# Edge velocity of an isolated domain fed by surface diffusion

A circular monolayer domain of radius $R$ grows because adsorbed growth units diffuse to its edge, both from the bare substrate and from the top of the domain. With equal flux $F$ and equal diffusion length $d$ on the two sides of a perfectly absorbing edge, the edge advances at

$$
v(R)=A F d\left[\frac{K_1(R/d)}{K_0(R/d)}+\frac{I_1(R/d)}{I_0(R/d)}\right],
$$

where $A$ is the area added to the domain per growth unit, and $I_\nu$, $K_\nu$ are the modified Bessel functions of the first and second kind. For $R\gg d$ the velocity tends to $2AFd$. This page derives the formula, reduces it to a shorter form, finds its limits and integrates it to a growth law. The example is a WS₂ domain on silica.

## Premises and conventions

A growth unit is an adsorbed tungsten-bearing species that becomes one WS₂ formula unit at the edge. Sulfur is taken to be in excess, so the supply of tungsten sets the rate.

1. **Supply.** $F$ growth units per unit area and time adsorb on the silica and on the domain alike.
2. **Loss.** An adsorbed unit desorbs with probability $1/\tau$ per unit time. No new domains nucleate on either surface.
3. **Motion.** Units diffuse with coefficient $D$. The diffusion length is $d=\sqrt{D\tau}$.
4. **Edge.** Every unit that reaches the edge, from either side, is incorporated at once, and none is released. The density $n$ of adsorbed units (number per area) is therefore zero at $r=R$ on both sides.
5. **Isolation.** No other domain or sink is present, so far from the domain $n$ takes the value it has on a uniform surface.
6. **Symmetry and continuum.** The domain stays circular, $n$ depends on the distance $r$ from its centre alone, and $R$ and $d$ are much larger than the lattice spacing.
7. **Quasi-steady state.** At each $R$ the density has its steady profile for a fixed edge. This premise is relaxed for a straight edge further down.

An upright $\mathrm d$ marks a differential, and an italic $d$ is the diffusion length. The scaled radius is $z=R/d$.

## Step 1: the balance equation

The number of units that diffuse outward through a circle of radius $r$ per unit time is $-2\pi r D\,n'(r)$, by Fick's law. In a ring between $r$ and $r+\mathrm dr$, the net diffusive gain is the inflow at $r$ minus the outflow at $r+\mathrm dr$, which is $2\pi D\,(r n')'\,\mathrm dr$. The ring also gains $2\pi r F\,\mathrm dr$ by adsorption and loses $2\pi r (n/\tau)\,\mathrm dr$ by desorption. In the steady state these terms sum to zero. Division by $2\pi r\,\mathrm dr$ gives

$$
\frac{D}{r}\frac{\mathrm d}{\mathrm dr}\left(r\frac{\mathrm dn}{\mathrm dr}\right)-\frac{n}{\tau}+F=0 .
$$

On a uniform surface without an edge the derivative term vanishes, and $n=n_\infty=F\tau$. Define the relative depletion

$$
w(r)=1-\frac{n(r)}{n_\infty}.
$$

Substituting $n=F\tau(1-w)$ and dividing by $-F$ turns the balance into a homogeneous equation:

$$
\frac{d^2}{r}\frac{\mathrm d}{\mathrm dr}\left(r\frac{\mathrm dw}{\mathrm dr}\right)=w .
$$

This is the modified Bessel equation of order zero in the variable $r/d$. Its general solution is a combination of $I_0(r/d)$ and $K_0(r/d)$. The absorbing edge requires $w(R)=1$.

## Step 2: the two profiles

**On the silica, $r>R$.** Isolation requires $w\to0$ as $r\to\infty$. Since $I_0$ grows without bound, its coefficient is zero. The edge condition fixes the other coefficient:

$$
n_{\text{out}}(r)=F\tau\left[1-\frac{K_0(r/d)}{K_0(R/d)}\right].
$$

**On the domain, $r<R$.** The density must stay finite at the centre. Since $K_0$ diverges logarithmically there, its coefficient is zero, and

$$
n_{\text{in}}(r)=F\tau\left[1-\frac{I_0(r/d)}{I_0(R/d)}\right].
$$

## Step 3: the flux into the edge

Let $J_{\text{out}}$ and $J_{\text{in}}$ be the numbers of units that reach the edge per unit edge length and time, both counted positive towards the edge. Units on the silica move inward, so $J_{\text{out}}=+D\,n_{\text{out}}'(R)$. Units on the domain move outward, so $J_{\text{in}}=-D\,n_{\text{in}}'(R)$.

The derivatives follow from $K_0'=-K_1$ and $I_0'=I_1$:

$$
J_{\text{out}}=\frac{D F\tau}{d}\,\frac{K_1(z)}{K_0(z)},\qquad
J_{\text{in}}=\frac{D F\tau}{d}\,\frac{I_1(z)}{I_0(z)} .
$$

Because $D\tau=d^2$, the common prefactor is $Fd$. The coefficient $D$ and the lifetime $\tau$ enter through their product, so the two surfaces may differ in $D$ and $\tau$ as long as $d$ is the same.

**Check by counting.** The surface gains $F$ and loses $n/\tau$ per unit area, so it delivers $F-n/\tau=Fw$ to the edge. Integrating the equation for $w$ over the domain gives

$$
2\pi F\int_0^R w\,r\,\mathrm dr=2\pi F d^2 R\,w'(R)=2\pi R\,Fd\,\frac{I_1(z)}{I_0(z)} ,
$$

which is $2\pi R\,J_{\text{in}}$. The same integration from $R$ to infinity gives $2\pi R\,J_{\text{out}}$. The flux found from the slope at the edge thus equals adsorption minus desorption over the whole surface.

## Step 4: from flux to velocity

In a time $\mathrm dt$ an edge element of length $\ell$ receives $(J_{\text{out}}+J_{\text{in}})\,\ell\,\mathrm dt$ units. Each adds an area $A$. The area swept by the element is $\ell v\,\mathrm dt$ to first order in $\mathrm dt$. Hence $v=A(J_{\text{out}}+J_{\text{in}})$, or

$$
\boxed{\,v=AFd\,g(z),\qquad g(z)=\frac{K_1(z)}{K_0(z)}+\frac{I_1(z)}{I_0(z)},\qquad z=\frac Rd\,}
$$

The formula has a direct reading. The edge collects all units from a strip of effective width $d\,K_1/K_0$ on the silica and a strip of effective width $d\,I_1/I_0$ on the domain. The integral representations

$$
K_\nu(z)=\int_0^\infty e^{-z\cosh t}\cosh(\nu t)\,\mathrm dt,\qquad
I_\nu(z)=\frac1\pi\int_0^\pi e^{z\cos\theta}\cos(\nu\theta)\,\mathrm d\theta ,
$$

valid here for $z>0$ and $\nu=0,1$, show that $K_1>K_0$ and $I_1<I_0$. The outer strip is therefore wider than $d$ and the inner strip narrower than $d$. The silica supplies more than the domain top at every radius.

## Step 5: a shorter form

Put the two fractions over a common denominator:

$$
g=\frac{I_0K_1+I_1K_0}{I_0K_0}.
$$

The numerator is the Wronskian combination of the two Bessel functions, and $I_0(z)K_1(z)+I_1(z)K_0(z)=1/z$. Therefore

$$
g(z)=\frac{1}{z\,I_0(z)K_0(z)},\qquad
v=\frac{AFd^2}{R\,I_0(R/d)\,K_0(R/d)} .
$$

The area of the domain grows at the rate $2\pi Rv=AF\,S$, with the effective catchment area $S=2\pi d^2/[I_0(z)K_0(z)]$.

## Step 6: limits and the minimum between them

**Large domain.** Write $b=K_1/K_0$ and $a=I_1/I_0$. The derivative rules $K_1'=-K_0-K_1/z$ and $I_1'=I_0-I_1/z$ give

$$
b'=b^2-1-\frac bz,\qquad a'=1-a^2-\frac az .
$$

Both ratios tend to 1 as $z\to\infty$ and have expansions in powers of $1/z$. Insert $b=1+b_1/z+b_2/z^2+\dots$ into the first equation.

- Order $1/z$: $0=2b_1-1$, so $b_1=1/2$.
- Order $1/z^2$: $-b_1=b_1^2+2b_2-b_1$, so $b_2=-1/8$.

The same procedure for $a$ gives $a_1=-1/2$ and $a_2=-1/8$. The terms in $1/z$ cancel in the sum:

$$
g(z)=2-\frac{1}{4z^2}+O(z^{-3}),\qquad v\to 2AFd\quad (R\gg d).
$$

What a curved edge gains on its outer side it loses, to first order in $d/R$, on its inner side. The remaining correction is negative, so the velocity approaches $2AFd$ from below.

**Small domain.** For $z\to0$, $I_0\to1$ and $K_0(z)\to\ln(2/z)-\gamma$, where $\gamma$ is Euler's constant. Then

$$
v\simeq\frac{AFd^2}{R\,[\ln(2d/R)-\gamma]}\qquad(R\ll d).
$$

This grows as $R$ shrinks: the perimeter falls in proportion to $R$, while the catchment area falls logarithmically. On the domain itself $I_1/I_0\to z/2$, so $2\pi R\,J_{\text{in}}\to\pi R^2F$. Nearly every unit that lands on a small domain reaches its edge.

**Minimum.** The function $g$ exceeds 2 at small $z$ and approaches 2 from below at large $z$, so it has a minimum in between. Adding the equations for $b'$ and $a'$ gives

$$
g'=b^2-a^2-\frac{a+b}{z}=g\left(b-a-\frac1z\right).
$$

The minimum satisfies $K_1/K_0-I_1/I_0=1/z$. A numerical search over $1/2\le z\le5$ places it at $z=$ 1.075, where $g=$ 1.875. There the velocity is 6.3 % below $2AFd$.

The relative velocity $v/(2AFd)=g(z)/2$ is plotted against the scaled radius $z=R/d$, for equal flux and equal diffusion length on the two sides of the edge. As the domain grows, the velocity falls below the straight-edge value, passes through a shallow minimum and returns towards that value from below.

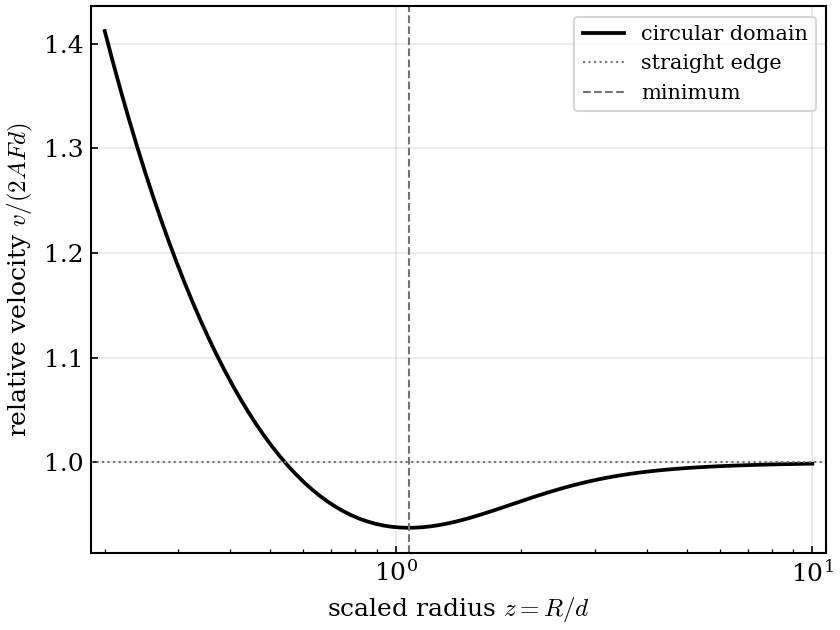

## Step 7: the growth law

Since $R=zd$, the relation $\mathrm dR/\mathrm dt=AFd\,g$ becomes $\mathrm dt=\mathrm dz/(AF\,g)$. For constant $F$, the short form of $g$ gives the time needed to grow from $R_1$ to $R_2$:

$$
t=\frac1{AF}\int_{z_1}^{z_2} z\,I_0(z)K_0(z)\,\mathrm dz=\frac{G(z_2)-G(z_1)}{AF},
$$

$$
G(z)=\frac{z^2}{2}\left[I_0(z)K_0(z)+I_1(z)K_1(z)\right].
$$

To verify the antiderivative, use the derivative rules to obtain

$$
(I_0K_0)'=I_1K_0-I_0K_1,\qquad
(I_1K_1)'=I_0K_1-I_1K_0-\frac{2I_1K_1}{z}.
$$

Their sum is $-2I_1K_1/z$. Hence $G'=z(I_0K_0+I_1K_1)-z\,I_1K_1=z\,I_0K_0$, as required.

## Step 8: what the motion of the edge changes

For a straight edge the quasi-steady premise can be dropped. Take equal $D$ and $\tau$ on both sides, and let the edge move in the $+x$ direction at constant $v$ with the silica ahead of it. A profile that travels with the edge depends on $\xi=x-vt$, so $\partial n/\partial t=-v\,n'(\xi)$, and the balance reads

$$
D n''+v n'-\frac n\tau+F=0 .
$$

The solutions that vanish at $\xi=0$ and tend to $F\tau$ far away are

$$
n=F\tau(1-e^{-q\xi})\ \ (\xi>0),\qquad n=F\tau(1-e^{p\xi})\ \ (\xi<0).
$$

Substitution gives $Dq^2-vq-1/\tau=0$ and $Dp^2+vp-1/\tau=0$. The positive roots are

$$
q=\frac{\sqrt{v^2+4D/\tau}+v}{2D},\qquad p=\frac{\sqrt{v^2+4D/\tau}-v}{2D}.
$$

Because $n=0$ at the edge, its motion sweeps up no additional units, and the total flux is $DF\tau(q+p)=F\tau\sqrt{v^2+4D/\tau}$. With $\Theta=AF\tau$, the condition $v=A\times\text{flux}$ becomes $v=\Theta\sqrt{v^2+4D/\tau}$. For $\Theta<1$ its solution is

$$
v=\frac{2AFd}{\sqrt{1-\Theta^2}} .
$$

The number $\Theta=An_\infty$ is the fraction of a complete layer held by adsorbed units far from the edge. The motion of a straight edge changes $2AFd$ in second order of this fraction.

## Numerical illustration: a WS₂ domain on silica

**Area per unit.** One layer of 2H WS₂ has one formula unit in its hexagonal in-plane cell. The cell has two sides $a_0$ at 120°, so $A=a_0^2\sin120^\circ=\tfrac{\sqrt3}{2}a_0^2$. The compiled value for the bulk at 300 K is $a_0=$ 3.153 Å (arXiv:1605.07067). Taking it unchanged for the monolayer during growth, as an assumption of the model, gives $A=$ 0.08610 nm².

**Model parameters.** The assumed flux is $F=$ 10¹³ cm⁻² s⁻¹, the assumed diffusion length is $d=$ 100 nm on both surfaces, and the assumed lifetime is $\tau=$ 10 ms on both surfaces. These correspond to $D=d^2/\tau=$ 1.00 × 10⁻⁸ cm² s⁻¹. The velocities below are results of this model.

**Straight-edge value.** $2AFd=$ 1.72 nm/s.

**Three radii.** The two middle columns give the contributions $AJ_{\text{out}}$ from the silica and $AJ_{\text{in}}$ from the domain top.

| $R$ (nm) | $R/d$ | from silica (nm/s) | from domain (nm/s) | $v$ (nm/s) | $v/(2AFd)$ |
|---|---|---|---|---|---|
| 20 | 0.200 | 2.35 | 0.0857 | 2.43 | 1.412 |
| 100 | 1 | 1.23 | 0.384 | 1.62 | 0.9380 |
| 1000 | 10 | 0.903 | 0.817 | 1.72 | 0.9987 |

The smallest domain advances faster than a straight edge. The middle one, with $R=d$, is the slowest of the three, and the largest has nearly reached the straight-edge value.

**Growth time.** Growth from the smallest to the largest radius in the table takes $t=$ 575 s by the growth law. Using $2AFd$ for the whole path gives 569 s.

**Motion of the edge.** The adsorbed fraction is $\Theta=$ 8.61 × 10⁻⁵. For a straight edge with these parameters, the motion raises the velocity by a relative amount of 3.7 × 10⁻⁹.